Four sites in a ring hold two spin-up and two spin-down electrons. They hop between neighbours with amplitude $t = 1.44$ eV and pay $U$ when two share a site. This Hubbard model was solved by exact diagonalisation and by an antiferromagnetic mean field. Panel (a) compares total energies; panel (b) gives the probability $d$ that a site is doubly occupied. The curves are for equal site energies. The single dot belongs to a ring whose site energies spread over 0.78 eV.

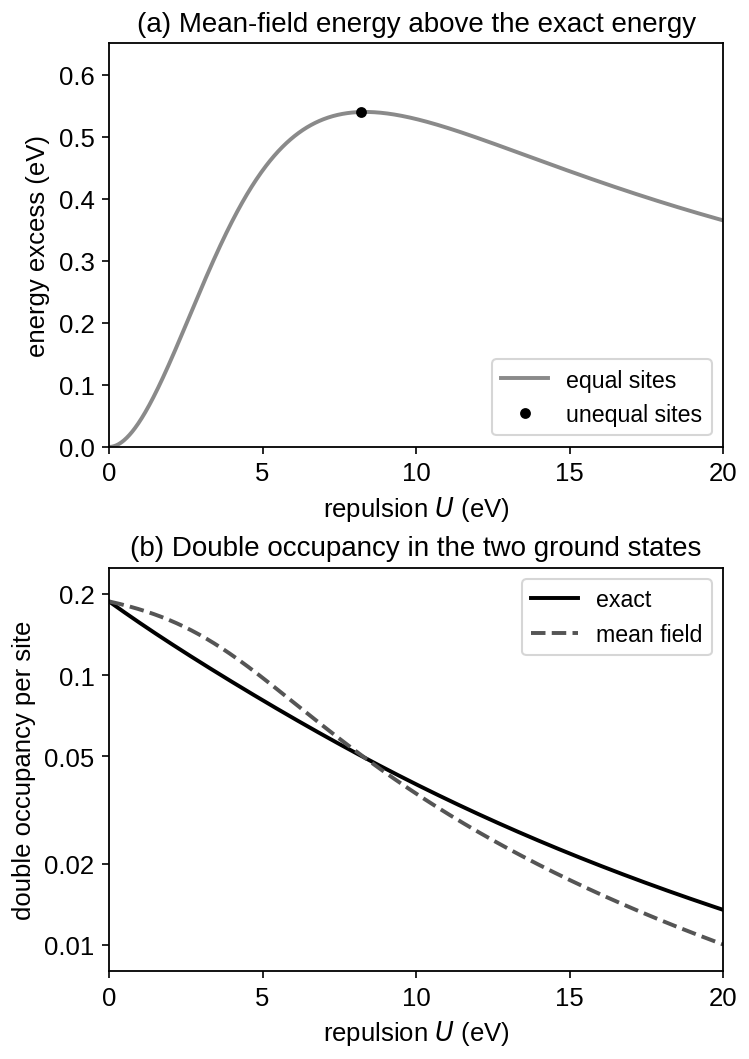

**1. Find the repulsion at which the two curves in (b) change order. What does the curve in (a) do there, and why?**

It reaches its maximum. In an exact eigenstate, the Hellmann–Feynman theorem gives $dE/dU = 4d$, because $U$ multiplies the number of doubly occupied sites. The mean-field energy obeys the same rule: it is stationary against changes of its orbitals, so only the explicit $U$ contributes to the derivative. The excess $\Delta E$ therefore has the slope

$$\frac{d\,\Delta E}{dU} = 4\,(d_{\rm mf} - d_{\rm ex}).$$

Left of the crossing the mean field has the larger double occupancy, so the excess grows with $U$; right of it the order is reversed, and the excess shrinks. The energy error is thus largest at the very repulsion where the curves cross.

**2. Use (b) alone to predict the slope of (a) at $U = 5$ eV. Does it agree?**

The dashed curve lies just below 0.10 and the solid one near 0.08. With readings of 0.098 and 0.081, the slope is $4 \times 0.017 \approx 0.07$. In (a), the excess climbs from about 0.36 eV at $U = 4$ eV to 0.50 eV at 6 eV, which is also 0.07 eV per eV. The slope needs the difference of the occupancies, while vertical distance on the logarithmic axis shows their ratio. That is why the wide separation at the right edge of (b) goes with only a gentle descent in (a).

**3. At the right edge, the exact state has more double occupancy than the mean field, yet lower energy. How, and what ratio should the two curves approach?**

At large $U$, double occupancy comes from virtual hops, which lower the energy. Two neighbouring spins can make such a hop only through their singlet component. A classical up–down pair has singlet weight 1/2; in the exact ground state of the four-spin Heisenberg ring, each bond has 3/4. Since $d$ is proportional to this weight, $d_{\rm ex}/d_{\rm mf}$ tends to $3/2$. Read the ratio at $U = 20$ eV: it is about 1.3, so the curves still have some way to separate.

**4. Imagine (b) redrawn with a linear vertical axis and continued to infinite $U$. What fraction of the area between the curves to the right of their crossing would lie beyond 20 eV?**

Integrating the slope rule turns areas in (b) into height changes in (a). The singlet weights of question 3 give an excess that approaches $4t^2/U$, so it eventually falls to zero. The whole area right of the crossing therefore corresponds to the full peak height, and the part beyond 20 eV to the height still left at the edge. Divide the second height by the first: about two thirds of the area is off the page. The excess is also zero at $U = 0$, so this whole right-hand area exactly balances the area left of the crossing.

**5. The dot sits almost at the top of the grey curve. Has the ring with unequal sites also reached its maximum excess? Its mean double occupancies at this $U$ are 0.0510 in mean field and 0.0506 exactly.**

Not quite. The dot's height alone cannot tell, since a single energy difference carries no slope. The occupancies supply it. With the site energies held fixed, the rule from question 1 still holds if $d$ is averaged over the four sites:

$$4 \times (0.0510 - 0.0506) \approx 0.002.$$

The slope is small and positive, so the excess of this ring is still rising with $U$. Two states computed at one repulsion thus reveal which way their energy gap is moving, without a second calculation at a neighbouring $U$.

The run behind this took 0.16 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
